Schwarzian anomaly, Casimir term and low-temperature heat capacity

1. Statement

Consider a critical quantum chain of length L, lattice spacing a and excitation velocity v, described by a two-dimensional conformal field theory of central charge c. Position along the chain is σ, the product of v and imaginary time is τ, and w = τ + iσ. The symbol T followed by a coordinate, as in T(z) or T(w), is the holomorphic stress tensor referred to that coordinate; a bare T is the temperature. A bar marks the antiholomorphic counterpart, and a prime marks a derivative with respect to the argument.

The Hamiltonian H of the chain also defines an isotropic classical model at its critical point, on a strip of width L and length ℓ, with partition function Z = Tr exp(−ℓH/ħv). Its reduced free energy per area, f(L), is the limit of −(ln Z)/(ℓL) for ℓ → ∞. Under the premises of section 2 the following results hold.

Anomaly. Under a conformal map z(w) with z′ ≠ 0,

T(w) = (dz/dw)² T(z) + (c/12){z,w},   (1)

where {z,w} = z‴/z′ − (3/2)(z″/z′)² is the Schwarzian derivative.

Casimir term. With periodic boundary conditions the ground-state energy E₀ and the free energy are

E₀ = e∞L − πcħv/(6L),   f(L) = f∞ − πc/(6L²).   (2)

With two open edges that carry the same conformal boundary condition,

E₀ = e∞L + 2eₛ − πcħv/(24L),   f(L) = f∞ + 2fₛ/L − πc/(24L²).   (3)

Here e∞ is the bulk energy per length, eₛ is the energy of one edge, f∞ = e∞/ħv and fₛ = eₛ/ħv.

Heat capacity. Let Λ = ħv/(k_B T) be the thermal length. In the limit L/Λ → ∞ the heat capacity per length is

C/L = πc k_B² T/(3ħv).   (4)

2. Premises

P1. Ward identity. Under an infinitesimal conformal map z = w + ε(w), a local field X changes by

δX(w) = (1/2πi) ∮ ε(ζ) T(ζ) X(w) dζ   (5)

plus the antiholomorphic counterpart. The contour runs counterclockwise around w. Finite transformations are built by composing infinitesimal ones.

P2. Operator product. The central charge is defined by

T(ζ)T(w) = (c/2)/(ζ − w)⁴ + 2T(w)/(ζ − w)² + T′(w)/(ζ − w) + regular terms.   (6)

The antiholomorphic tensor obeys the same relation with the same c, and the product T̄(ζ̄)T(w) is regular.

P3. Hamiltonian. In the scaling limit, L/a → ∞ and Λ/a → ∞, the lattice model is represented by the fixed-point Hamiltonian, without irrelevant perturbations:

H = e∞L + nₛeₛ + (ħv/2π) ∫₀ᴸ [T(w) + T̄(w̄)] dσ.   (7)

The number of edges nₛ is 0 for a ring and 2 for an open chain. The constants e∞ and eₛ do not depend on L or on the temperature. The partition function of the conformal part is invariant under rotations of the (τ, σ) plane.

P4. Spectrum. In the plane the stress tensor has the mode expansion T(z) = Σₙ Lₙ z⁻ⁿ⁻², with n running over the integers. The dilation generator L₀ + L̄₀ has discrete eigenvalues x ≥ 0, the scaling dimensions, and the sum of exp(−bx) over all states converges for every b > 0. A single state, the vacuum, has x = 0, and it is invariant under translations and dilations. The periodic boundary condition admits this state.

P5. Edges. Both edges of the open chain carry the same conformal boundary condition. In the upper half-plane this condition reads T(z) = T̄(z̄) on the real axis. The dilation generator of the half-plane has a spectrum with the properties listed in P4, its lowest eigenvalue being zero.

3. Proof of the transformation law

Step 1: the infinitesimal law. Take X = T(w) in (5) and insert (6). The antiholomorphic integral vanishes because its integrand is regular. With r = ζ − w, expand

ε(ζ) = ε + ε′r + ε″r²/2 + ε‴r³/6 + …,

where the coefficients are taken at w. The contour integral selects the coefficient of 1/r. The simple pole gives εT′(w), the double pole gives 2ε′T(w), and the fourth-order pole gives (c/2)(ε‴/6). Hence

δT(w) = εT′(w) + 2ε′T(w) + (c/12)ε‴.   (8)

Step 2: the chain rule of the Schwarzian. Put A = z″/z′, the derivative of ln z′. Since A′ = z‴/z′ − A², the Schwarzian is {z,w} = A′ − A²/2. Let z depend on w through u(w), and put B = d ln(dz/du)/du and D = u″/u′. Differentiating the logarithm of dz/dw = (dz/du)u′ gives A = u′B + D. Using u′D = u″,

A′ = u′² dB/du + u″B + D′,

A²/2 = u′²B²/2 + u″B + D²/2.

The mixed terms u″B cancel in the difference, which leaves

{z,w} = u′² {z,u} + {u,w}.   (9)

Step 3: the finite law. For a holomorphic function F and a map z(w), define the function R[z]F by

R[z]F(w) = z′² F(z(w)) + (c/12){z,w}.

Two such operations in succession give

R[u]R[z]F = u′² [(dz/du)² F(z) + (c/12){z,u}] + (c/12){u,w}.

By (9) this is R[z∘u]F, so the operations compose as the maps do. For z = w + ε one has, to first order, z′² = 1 + 2ε′, F(z) = F + εF′ and {z,w} = ε‴. The change R[z]F − F therefore has the form (8).

Now let zₜ(w), with 0 ≤ t ≤ 1, be an analytic family of conformal maps leading from the identity to z(w). To first order in dt, the map at t + dt is zₜ(w + εₜdt), with εₜ = (∂zₜ/∂t)/zₜ′. The composition rule and the first-order change then show that Fₜ = R[zₜ]F obeys

∂Fₜ/∂t = εₜFₜ′ + 2εₜ′Fₜ + (c/12)εₜ‴,   F₀ = F.   (10)

Choose F to be the stress tensor in the z coordinate. By P1 and (8), the stress tensor carried along the family obeys the same equation with the same initial value. The equation is of first order with analytic coefficients, so its analytic solution is unique by the Cauchy–Kovalevskaya theorem. At t = 1 this is (1).

A suitable family exists near every point where z′ ≠ 0. Translations, rotations and dilations are connected to the identity and bring the map to the form z(0) = 0, z′(0) = 1. The family zₜ(w) = z(tw)/t then joins it to the identity. This completes the proof of (1).

4. The exponential map

For z = exp(κw) with constant κ, one has A = κ and A′ = 0, so {z,w} = −κ²/2. Inserting this and dz/dw = κz in (1), and using the modes of P4, gives

T(w) = κ² [z² T(z) − c/24] = κ² [Σₙ Lₙ exp(−nκw) − c/24].   (11)

The constant −κ²c/24 is the contribution of the anomaly. The ring, the strip and the thermal state correspond to three choices of κ.

5. Proof for the ring

Take κ = 2π/L. The points σ and σ + L have the same image, and the cylinder is mapped one-to-one onto the plane without its origin. The integral of exp(−nκw) over 0 ≤ σ ≤ L equals L for n = 0 and vanishes for the other n. Thus

∫₀ᴸ T(w) dσ = (4π²/L)(L₀ − c/24).

The antiholomorphic part gives the same expression with L̄₀, and (7) becomes

H = e∞L + (2πħv/L)(L₀ + L̄₀ − c/12).   (12)

By P4 the lowest state has x = 0, which gives the energy in (2). A state of dimension x lies 2πħvx/L above it. For ℓ → ∞ the lowest eigenvalue dominates the trace, so −(ln Z)/ℓ tends to E₀/ħv and

f(L) = E₀/(ħvL).

This gives the free energy in (2).

6. Proof for the open strip

Take κ = π/L. The strip 0 ≤ σ ≤ L is mapped onto the upper half-plane, with the edge σ = 0 on the positive real axis and the edge σ = L on the negative real axis.

Extend T(z) to the lower half-plane by assigning the value T̄(z̄) to the mirror image of each point z of the upper half-plane. By P5 the extended function is continuous across the real axis, and by Morera's theorem it is holomorphic there. It has one set of modes Lₙ, and its L₀ generates the dilations of the half-plane.

The mirror image of exp[κ(τ + iσ)] is exp[κ(τ − iσ)]. Hence T̄(w̄) equals the right side of (11) evaluated at τ − iσ, and the two terms in (7) join into one integral over a full period:

∫₀ᴸ [T(w) + T̄(w̄)] dσ = ∫ T(w) dσ over −L ≤ σ ≤ L = 2L(π/L)²(L₀ − c/24).

With nₛ = 2 the Hamiltonian is

H = e∞L + 2eₛ + (πħv/L)(L₀ − c/24).   (13)

The lowest eigenvalue of L₀ is zero by P5, which gives the energy in (3). Division by ħvL gives the free energy. The Casimir term is one quarter of that of the ring because κ is halved and enters (11) squared.

7. Proof of the heat capacity

For a ring at temperature T,

Z = Tr exp(−H/(k_B T)) = exp(−e∞L/(k_B T)) Z_c.

The conformal factor Z_c is the partition function of a torus with period L along σ and period Λ along τ. By the rotation invariance in P3 the two directions may be exchanged. Then Z_c describes a ring of circumference Λ propagated over a distance L, and the conformal part of (12) gives

Z_c = Σ exp[−(2πL/Λ)(x − c/12)],

where the sum runs over all states. Separating the vacuum term,

(ln Z)/L = −e∞/(k_B T) + πc/(6Λ) + (1/L) ln[1 + Σ exp(−2πxL/Λ)],

where the remaining sum runs over x > 0. It converges by P4 and decreases as L grows, so the last term vanishes for L → ∞ at fixed Λ. The free energy per length, g = −k_B T (ln Z)/L, becomes

g = e∞ − πc(k_B T)²/(6ħv).   (14)

The entropy per length is s = −dg/dT = πc k_B² T/(3ħv). Since C/L = T ds/dT, equation (4) follows.

The same result follows from (11) with κ = 2πi/Λ, which makes τ periodic and maps the infinite chain at temperature T onto the plane in its vacuum state. There ⟨T(z)⟩ is constant by translation invariance. By (1) a dilation by a factor b multiplies this constant by b², so dilation invariance makes it zero. Therefore ⟨T(w)⟩ = π²c/(6Λ²), and likewise for the antiholomorphic part. By (7) the energy per length is e∞ + πcħv/(6Λ²), and its temperature derivative is again (4).

8. Illustration: finite XXZ rings

Take an even number N of spins 1/2 on a ring of length L = Na, with

H = J Σⱼ (Sˣⱼ Sˣⱼ₊₁ + Sʸⱼ Sʸⱼ₊₁ + Δ Sᶻⱼ Sᶻⱼ₊₁),   (15)

where the spin operators are dimensionless, J > 0, Δ = cos γ and 0 < γ ≤ π/2. We take as a premise that its scaling limit satisfies P1 to P4.

In this range the Bethe ansatz gives the ground state in terms of N/2 real rapidities λⱼ, which solve

Nθ₁(λⱼ) = 2πIⱼ + Σₗ θ₂(λⱼ − λₗ),   (16)

with θₙ(λ) = 2 arctan[cot(nγ/2) tanh λ] and Iⱼ = j − (N + 2)/4 for j = 1, …, N/2. The energy is

E₀ = JNΔ/4 − J Σⱼ sin²γ/(cosh 2λⱼ − cos γ).   (17)

To extract c from (2), the constants e∞ and v are needed. For N → ∞ let Nρ(λ)dλ be the number of rapidities in dλ. The Iⱼ rise in unit steps, so differentiating (16) gives

2πρ(λ) + ∫ θ₂′(λ − μ) ρ(μ) dμ = θ₁′(λ),   (18)

with θₙ′(λ) = 2 sin nγ/(cosh 2λ − cos nγ) and the integral taken over the real axis. The Fourier transform of θₙ′/2π, with kernel exp(ikλ), is sinh[(π − nγ)k/2]/sinh(πk/2). Equation (18) then gives 1/[2 cosh(γk/2)] for the transform of ρ, so

ρ(λ) = 1/[2γ cosh(πλ/γ)].

This density integrates to 1/2, as N/2 rapidities require. Equation (17) becomes

e∞a/J = Δ/4 − ∫ ρ(λ) sin²γ/(cosh 2λ − cos γ) dλ.   (19)

The energy η(λ) of a hole in this distribution obeys the dressed-energy equation of the Bethe ansatz, which is (18) with η in place of ρ and πJ sin γ θ₁′ on the right. By linearity η = πJρ sin γ. The wave number p of the hole is 2π/a times the integral of ρ from λ to ∞, so pa = 2 arctan exp(−πλ/γ) and sin(pa) = 1/cosh(πλ/γ). Hence η = [πJ sin γ/(2γ)] sin(pa), and the slope at p = 0 gives

ħv = πJa sin γ/(2γ).   (20)

Solving (2) for c defines an estimate from each finite ring:

c_N = 6L(e∞L − E₀)/(πħv).   (21)

At Δ = 0 the limit can be taken in closed form. There θ₂ = 0 and cos θ₁ = 1/cosh 2λ, so

E₀ = −J Σⱼ cos(2πIⱼ/N) = −J/sin(π/N) = −JN/π − πJ/(6N) + O(N⁻³).

With ħv = Ja from (20), c_N tends to 1.

For the interacting ring take an assumed anisotropy Δ = 0.5. Equations (19) and (20) give e∞a/J = -0.37500 and ħv/(Ja) = 1.29904. Solving (16) numerically and inserting the rapidities in (17) and (21) gives:

N = 4:   E₀/J = -1.68614,   c_N = 1.0947

N = 8:   E₀/J = -3.08699,   c_N = 1.0232

N = 12:   E₀/J = -4.55727,   c_N = 1.0104

N = 16:   E₀/J = -6.04276,   c_N = 1.0059

The energy for N = 4 agrees with the lowest eigenvalue of the 16 × 16 matrix of (15). The estimates decrease with N. Each of the doublings from 4 to 8 and from 8 to 16 reduces c_N − 1 by more than a factor of three, and c₁₆ lies within one per cent of 1.

The excess c_N − 1 of the estimate (21) is plotted against N on logarithmic axes, as points for the four rings with Δ = 0.5 and as a curve for the closed form at Δ = 0, with N treated as continuous. The points lie somewhat above the curve and run nearly parallel to it. For both anisotropies the excess falls approximately as 1/N², consistent with the Casimir term in (2) with the same central charge c = 1.

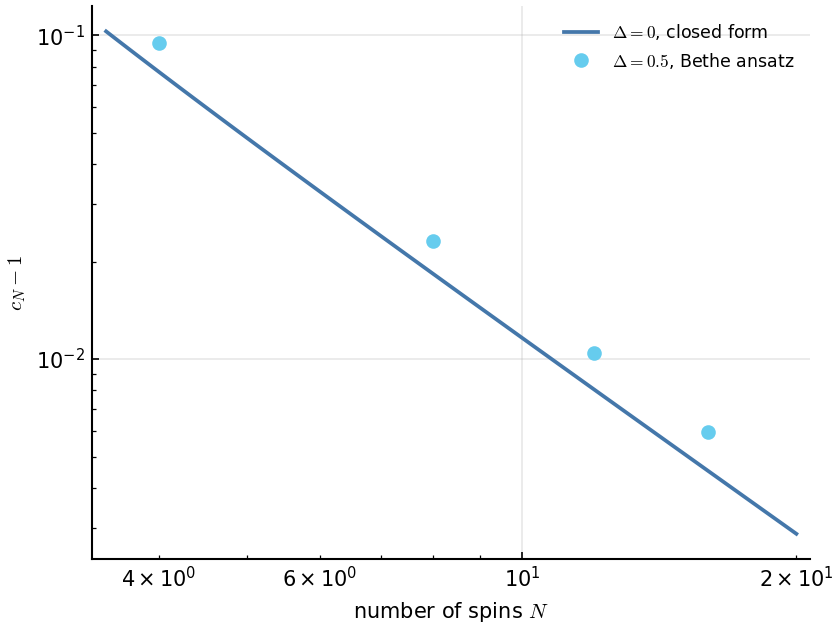

With an assumed exchange constant J = 10 meV and an assumed spacing a = 0.5 nm, the velocity of the model is v = 9.87 km/s. At T = 2 K the thermal length is 75.4 lattice spacings. With c₁₆ as the estimate of c, equation (4) gives for the infinite model chain C/L = 3.86 × 10⁻¹⁶ J/(K m), or 0.0140 k_B per spin.